THE CONSTANT TERM OF THE RING ENERGY OF THE ELECTRON GAS AT HIGH DENSITY

Problem

Show that the ring (random-phase, RPA) correlation energy per electron of jellium has the form

ε_ring/Ry = A ln r_s + B + o(1),

where o(1) denotes terms that vanish as r_s → 0. Determine A and B. Compare the result with the numerically integrated ring energy at r_s = 0.1.

Premises and conventions

(a) Nonrelativistic electrons of mass m and number density n move in a uniform positive background, which cancels the q = 0 component of their interaction. The gas is infinite, spin-unpolarized and at zero temperature. In Gaussian units the interaction is v(q) = 4πe²/q².

(b) The units are a₀ = ħ²/(me²) and Ry = ħ²/(2ma₀²). The density parameter r_s is defined by 1/n = (4π/3)(r_s a₀)³. With n = k_F³/(3π²) it follows that

k_F a₀ = 1/(α r_s),  α = [4/(9π)]^(1/3) = 0.52106.

The Fermi velocity is v_F = ħk_F/m.

(c) The density response of the free gas at imaginary frequency iω, with both spin directions counted, is the Lindhard function

χ₀(q, iω) = −4 ∫_(k<k_F) [d³k/(2π)³] Δ/(Δ² + ħ²ω²),  Δ = (ħ²/m)(k·q + q²/2).  (1)

(d) Let χ_ξ be the response of the gas with interaction ξv. Integration over the coupling constant ξ and the fluctuation–dissipation theorem give the correlation energy per electron as

ε = −[ħ/(2πn)] ∫ [d³q/(2π)³] ∫₀^∞ dω ∫₀¹ dξ v(χ_ξ − χ₀).  (2)

The ring energy ε_ring is defined as (2) with χ_ξ = χ₀/(1 − ξvχ₀). Exchange diagrams, including the one of second order, are not part of this definition.

Step 1. The sum of the rings

Put y = −vχ₀, which Step 2 shows to be positive. Then v(χ_ξ − χ₀) = y − y/(1 + ξy), and the integral over ξ gives

ε_ring = −[ħ/(2πn)] ∫ [d³q/(2π)³] ∫₀^∞ dω Φ(y),  Φ(y) = y − ln(1 + y).  (3)

For y < 1 the function Φ is the sum of (−y)^ν/ν over ν ≥ 2. The term of order ν is the ring made of ν polarization bubbles.

The derivative Φ′(y) = y/(1 + y) is nonnegative and lies between y − y² and y. Integration of these inequalities gives, for nonnegative arguments,

y²/2 − y³/3 ≤ Φ(y) ≤ y²/2,  |Φ(y₁) − Φ(y₂)| ≤ |y₁² − y₂²|/2.  (4)

Step 2. The Lindhard function in scaled variables

Define z = q/(2k_F) and u = ω/(qv_F), and let xk_F be the component of k along q. Then Δ = ħv_F q(x + z). The slice of the Fermi sphere between x and x + dx has the volume πk_F³(1 − x²)dx. Equation (1) becomes χ₀ = −[mk_F/(π²ħ²)] f(z, u), with

f(z, u) = [1/(4z)] ∫₋₁¹ dx (1 − x²)(x + z)/[(x + z)² + u²].  (5)

Put s = x + z and write 1 − x² = (1 − z² + u²) + 2zs − (s² + u²). The integrand is then

(1 − z² + u²) s/(s² + u²) + 2z − 2zu²/(s² + u²) − s.

Integration from s = z − 1 to s = z + 1 gives

f = 1/2 + [(1 − z² + u²)/(8z)] ln[((1 + z)² + u²)/((1 − z)² + u²)] − (u/2)[arctan((1 + z)/u) + arctan((1 − z)/u)].  (6)

A second form follows because the kernel s/(s² + u²) is odd in s. For z < 1, fold the negative values of s onto the positive ones. On 0 < s < 1 − z the two weights combine to [(s + z)² − (s − z)²]/(4z) = s. Hence, for every z > 0,

f(z, u) = ∫₀^∞ ds w(z, s) s/(s² + u²),  (7)

with

w = s for 0 < s < 1 − z (a range that is present when z < 1),
w = [1 − (s − z)²]/(4z) for |1 − z| < s < 1 + z,
w = 0 elsewhere.

Since w ≥ 0, both f and y are positive. As z → 0 the weight tends to w(0, s) = s on 0 < s < 1, and f tends to

R(u) = ∫₀¹ ds s²/(s² + u²) = 1 − u arctan(1/u).  (8)

The integral form shows that, for u > 0, 0 < R < 1 and R < 1/(3u²).

Step 3. The scaled ring energy

With q = 2k_F z,

y = [4πe²/(4k_F²z²)] [mk_F/(π²ħ²)] f = λf/z²,  λ = 1/(πk_F a₀) = α r_s/π.

The measure in (3) transforms by d³q/(2π)³ = q²dq/(2π²) and dω = qv_F du. Its prefactor is

[ħ/(2π)] (3π²/k_F³) [1/(2π²)] v_F (2k_F)⁴ = (12/π) ħv_F k_F.

Since ħv_F k_F/Ry = 2/(α r_s)² = 2/(πλ)², we obtain

ε_ring/Ry = −[24/(π³λ²)] ∫₀^∞ dz z³ ∫₀^∞ du Φ(λf/z²).  (9)

The density enters through λ alone, and high density means λ → 0. Equation (9) cannot be expanded term by term. Because f → R at small z, the ring of order ν contains the integral of z^(3−2ν), which diverges at z = 0, logarithmically for ν = 2 and as a power for ν ≥ 3. We therefore keep the whole function Φ at small z and use its quadratic term for the rest. Steps 4 and 5 prepare the quadratic term, and Step 6 justifies the division.

Step 4. The second-order weight

Replacing Φ by y²/2 in (9) gives the integrand −(6/π²) g(z)/z for the integration over z, where

g(z) = (2/π) ∫₀^∞ f² du.

Insert (7) twice and use

∫₀^∞ du ss′/[(s² + u²)(s′² + u²)] = π/[2(s + s′)].

The result is

g(z) = ∫₀^∞ ds ∫₀^∞ ds′ w(z, s) w(z, s′)/(s + s′).  (10)

At z = 0 the integrand is ss′/(s + s′) on the unit square. Take twice the half with s′ < s and put s′ = rs:

g₀ = g(0) = 2 ∫₀¹ s² ds ∫₀¹ r dr/(1 + r) = (2/3)(1 − ln 2).

Equivalently,

∫₀^∞ R² du = (π/2) g₀ = (π/3)(1 − ln 2).  (11)

Step 5. The weight g(z) at all wave numbers

Writing 1/(s + s′) as the integral of e^(−(s+s′)t) over t > 0 factorizes (10):

g(z) = ∫₀^∞ W(t)² dt,  W(t) = ∫₀^∞ w(z, s) e^(−st) ds.

For z > 0 the weight w is continuous and piecewise quadratic in s. Integrate by parts three times. A point s at which ∂w/∂s jumps by d₁ and ∂²w/∂s² jumps by d₂ contributes e^(−st)(d₁/t² + d₂/t³) to W.

For z < 1 the jumps (d₁, d₂) are (1, 0) at s = 0, (−1, −1)/(2z) at s = 1 − z, and (1, 1)/(2z) at s = 1 + z. For z > 1 they are (1, −1)/(2z) at s = z − 1 and (1, 1)/(2z) at s = z + 1. Thus

W = 1/t² + (1 + t)[e^(−(1+z)t) − e^(−(1−z)t)]/(2zt³) for z < 1,
W = [(t − 1)e^(−(z−1)t) + (t + 1)e^(−(z+1)t)]/(2zt³) for z > 1.  (12)

The square W² is a sum of terms e^(−ct)/t^ν with ν = 4, 5, 6. Integrate each from a small lower limit η to infinity. For c > 0 the expansion of the exponential integral gives negative powers of η, terms that vanish with η, and

[(−c)^(ν−1)/(ν − 1)!] (H_(ν−1) − ln c − γ − ln η).

Here H_ν = 1 + 1/2 + … + 1/ν, and γ is Euler's constant. The term 1/t⁴, which has c = 0, gives a negative power of η and nothing else. By its definition W is finite at t = 0, so the negative powers and ln η cancel in the sum, and γ cancels together with ln η. Each term may therefore be replaced by K_ν(c), where

K₄(c) = −(c³/6)(11/6 − ln c),
K₅(c) = (c⁴/24)(25/12 − ln c),
K₆(c) = −(c⁵/120)(137/60 − ln c).

With P = K₄ + K₅ and Q± = (K₄ ± K₅) + (K₆ ± K₅), the squares of (12) give

g = [P(1 + z) − P(1 − z)]/z + [Q₊(2 + 2z) − 2Q₊(2) + Q₊(2 − 2z)]/(4z²) for z < 1,
g = [Q₊(2z + 2) + Q₋(2z − 2) + 2(K₄(2z) − K₆(2z))]/(4z²) for z > 1.

Collect the powers and the logarithms, and write L = ln|(1 + z)/(1 − z)|. For z < 1,

g = 29/60 − (2/3) ln 2 − z²/20 + [8 ln(1 − z²) + (15z − 10z³ + 3z⁵)L]/(120z²),  (13)

and for z > 1,

g = [2z³ + 11z + 2z³(z² − 5) ln(1 − 1/z²) + 2(1 − 5z²)L]/(30z²).  (14)

Now expand the logarithms. In (13) the constant term is 29/60 − (2/3) ln 2 + 11/60 = g₀, in agreement with Step 4. The coefficient of z^(2j), for j ≥ 1, is

(1/120)[−8/(j + 1) + 30/(2j + 1) − 20/(2j − 1) + 6/(2j − 3)],

where for j = 1 the last entry comes from the term −z²/20. In (14) the terms in z and 1/z cancel, and the coefficient of z^(−2j−1), for j ≥ 1, is

(1/30)[−2/(j + 2) + 10/(j + 1) + 4/(2j − 1) − 20/(2j + 1)].

Bringing each coefficient to a common denominator gives, with sums over j from 1 to infinity,

g(z) = g₀ + Σ z^(2j)/[(j + 1)(2j + 1)(2j − 1)(2j − 3)] for z ≤ 1,  (15)

g(z) = Σ z^(−2j−1)/[(j + 1)(j + 2)(2j − 1)(2j + 1)] for z ≥ 1.  (16)

The coefficients fall as 1/j⁴, so both series converge uniformly in their ranges. In particular g is bounded, and it falls as 1/(18z³) at large z.

Step 6. Separation of the long waves

Let θ equal 1 for z < 1/2, that is for q < k_F, and 0 otherwise. In (9), add and subtract θΦ(λR/z²). Then ε_ring = ε_L + ε_D, with the long-wave part

ε_L/Ry = −[24/(π³λ²)] ∫₀^∞ du ∫₀^(1/2) dz z³ Φ(λR/z²)  (17)

and the difference

ε_D/Ry = −(24/π³) ∫₀^∞ dz ∫₀^∞ du D,  D = (z³/λ²)[Φ(λf/z²) − θΦ(λR/z²)].  (18)

By the first relation in (4), D tends to (f² − θR²)/(2z) at each point as λ → 0. By the second,

|D| ≤ |f² − θR²|/(2z)

for every λ. The limit may be taken under the integrals if this bound is integrable.

For z > 1/2, the integral of the bound over u is πg(z)/(4z). This is integrable over z by the last statement of Step 5.

For z < 1/2, let ‖φ‖² denote the integral of φ² over u > 0. The difference w(z, s) − w(0, s) vanishes outside the interval 1 − z < s < 1 + z, whose length is 2z. Inside the interval both weights lie between 0 and 1, and s + s′ ≥ 1. The calculation that led to (10), applied to f − R, gives

‖f − R‖² ≤ (π/2)(2z)².

The Cauchy–Schwarz and triangle inequalities then give

∫₀^∞ |f² − R²| du ≤ ‖f − R‖ (2‖R‖ + ‖f − R‖).

The right side is at most a constant times z, which cancels the factor 1/z in the bound.

The bound is therefore integrable, and the dominated convergence theorem yields ε_D/Ry = δ + o(1), with the pure number

δ = −(6/π²) ∫₀^∞ [g(z) − θg₀] dz/z.  (19)

Step 7. The long-wave part

In the inner integral of (17) put τ = 4z² and b = 4λR. Then z³dz = τ dτ/32, and

∫₀^(1/2) z³ Φ(λR/z²) dz = (1/32) ∫₀¹ [b − τ ln(1 + b/τ)] dτ.

An antiderivative of the last integrand is

(1/2)[bτ − τ² ln(1 + b/τ) + b² ln(τ + b)].

Inserting the limits gives

(1/64)[Φ(b) + b² ln(1 + 1/b)] = (b²/64)[1/2 − ln b + ρ(b)],

where ρ(b) = ln(1 + b) + [Φ(b) − b²/2]/b². The first term of ρ lies between 0 and b. By (4), the second lies between −b/3 and 0. Hence |ρ| ≤ b < 4λ.

Since b²/64 = λ²R²/4, the factor λ² cancels in (17):

ε_L/Ry = (6/π³) ∫₀^∞ R² [ln(4λ) + ln R − 1/2 − ρ] du.

Define the average of ln R with the weight R²,

⟨ln R⟩ = (∫₀^∞ R² ln R du)/(∫₀^∞ R² du).

Its numerator converges, because R² ln R is bounded and R < 1/(3u²). By (11), the common factor of all the terms is

A = (6/π³)(π/3)(1 − ln 2) = (2/π²)(1 − ln 2).

The term with ρ contributes at most 4λA in magnitude, so

ε_L/Ry = A[ln(4λ) + ⟨ln R⟩ − 1/2] + o(1).  (20)

Step 8. Evaluation of δ

Divide the integral in (19) at z = 1. Extending the subtraction of g₀ from z = 1/2 to z = 1 is compensated by a term g₀ ln 2:

δ = −(6/π²)(S₁ + S₂ + g₀ ln 2),

S₁ = ∫₀¹ (g − g₀) dz/z,  S₂ = ∫₁^∞ g dz/z.

Integrate (15) and (16) term by term, which divides their coefficients by 2j and by 2j + 1 respectively. With p = 2j, the terms of S₁ are

2/[(p + 2)(p + 1)p(p − 1)(p − 3)] = 1/[15(p + 2)] − 1/[4(p + 1)] + 1/(3p) − 1/[6(p − 1)] + 1/[60(p − 3)],

and the terms of S₂ are

4/[(p + 4)(p + 2)(p + 1)²(p − 1)] = 2/[45(p + 4)] − 2/[3(p + 2)] + 5/[9(p + 1)] + 1/[15(p − 1)] − 2/[3(p + 1)²].

Sum over j from 1 to N, and let E = Σ 1/p and O = Σ 1/(p − 1). The alternating harmonic series gives O − E → ln 2. Apart from terms that vanish as N → ∞, the other sums are

Σ 1/(p + 2) = E − 1/2,
Σ 1/(p + 4) = E − 3/4,
Σ 1/(p + 1) = O − 1,
Σ 1/(p − 3) = O − 1,
Σ 1/(p + 1)² = π²/8 − 1.

In S₁ the sums E and O combine to (2/5)(E − O), and in S₂ to (28/45)(O − E). Therefore

S₁ = −(2/5) ln 2 − 1/30 + 1/4 − 1/60 = 1/5 − (2/5) ln 2,

S₂ = (28/45) ln 2 − 1/30 + 1/3 − 5/9 + 2/3 − π²/12 = 37/90 + (28/45) ln 2 − π²/12.

Adding these and g₀ ln 2 = (2/3) ln 2 − (2/3)(ln 2)² gives

S₁ + S₂ + g₀ ln 2 = 11/18 + (8/9) ln 2 − (2/3)(ln 2)² − π²/12,

and so

δ = 1/2 − [11 + 16 ln 2 − 12(ln 2)²]/(3π²) = −0.05135.  (21)

Step 9. Result

Add (20) and δ, and restore λ = α r_s/π. Under premises (a) to (d), as r_s → 0,

ε_ring/Ry = (2/π²)(1 − ln 2)[ln(4α r_s/π) + ⟨ln R⟩ − 1/2] + δ + o(1).  (22)

Numerical quadrature with the function (8) gives ⟨ln R⟩ = −0.5507, and ln(4α/π) = −0.4103. Equation (22) has the required form A ln r_s + B + o(1), with

A = (2/π²)(1 − ln 2) = 0.06218,

B = A[ln(4α/π) + ⟨ln R⟩ − 1/2] + δ = −0.1422.

The constant B does not depend on the point of separation. If a value z_c replaces 1/2 in Step 6, the logarithm ln(4λ) in (20) becomes ln(λ/z_c²), which changes (20) by −A ln(4z_c²). The integral (19) changes by (6/π²)g₀ ln(2z_c) = A ln(4z_c²), and the two changes cancel.

Step 10. Numerical illustration

At r_s = 0.1 the coupling parameter is λ = 0.01659. The square bracket in (22) equals −3.764, and its product with A is -0.2340. Adding δ gives the high-density value -0.2854 Ry.

For the numerical RPA value, integrate (9) at the same λ, with f from (6) and with Φ unexpanded. The substitutions

z = exp(X³),  u = (1 + z) exp(Y − e^(−Y))

map the quadrant z > 0, u > 0 onto the whole XY plane, with dz du = 3X² z u (1 + e^(−Y)) dX dY. Summing the transformed integrand on an evenly spaced grid in X and Y gives the fourth entry of the following list of energies per electron.

Logarithmic term, A ln r_s: -0.1432 Ry
Constant term, B: -0.1422 Ry
Their sum, equation (22) without o(1): -0.2854 Ry
Numerical RPA, equation (9): -0.2881 Ry
Numerical RPA minus the sum: -0.0027 Ry

The last entry is the value of the o(1) remainder at this density. The logarithmic term alone supplies 49.7 % of the numerical ring energy. With the constant term included, the high-density formula lies above the numerical value by 0.94 % of that value's magnitude.

The ring energy per electron is plotted against $r_s$ on a logarithmic axis, with lines for $A \ln r_s + B$ and for the logarithmic term alone, and with points for the numerical integral (9) at $r_s$ = 0.0001 and $r_s$ = 0.1. Both points lie close to the line that includes $B$, and the agreement is better at the higher density. The logarithmic term alone has the same slope but lies above that line by 0.1422 Ry at every density.

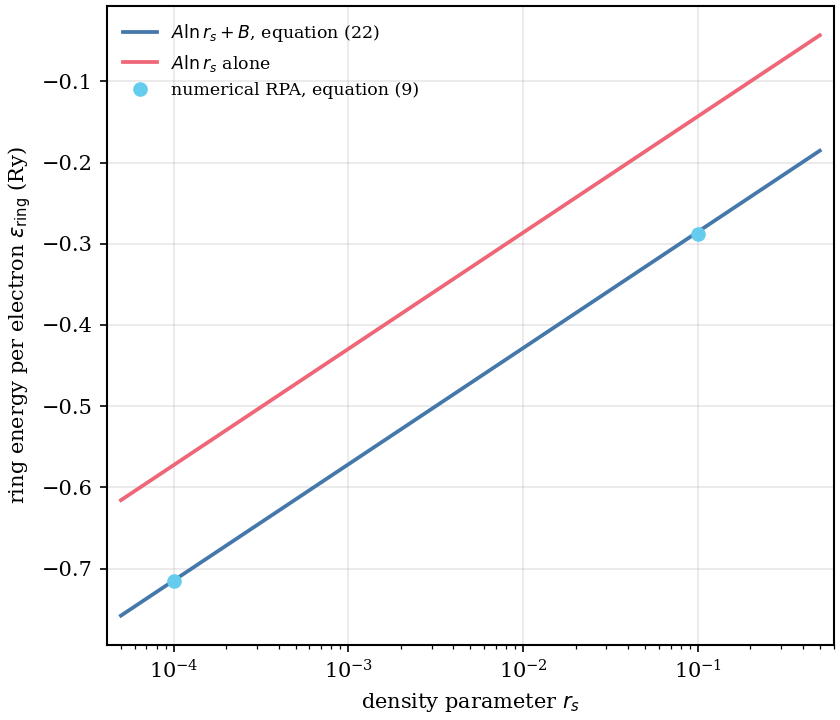

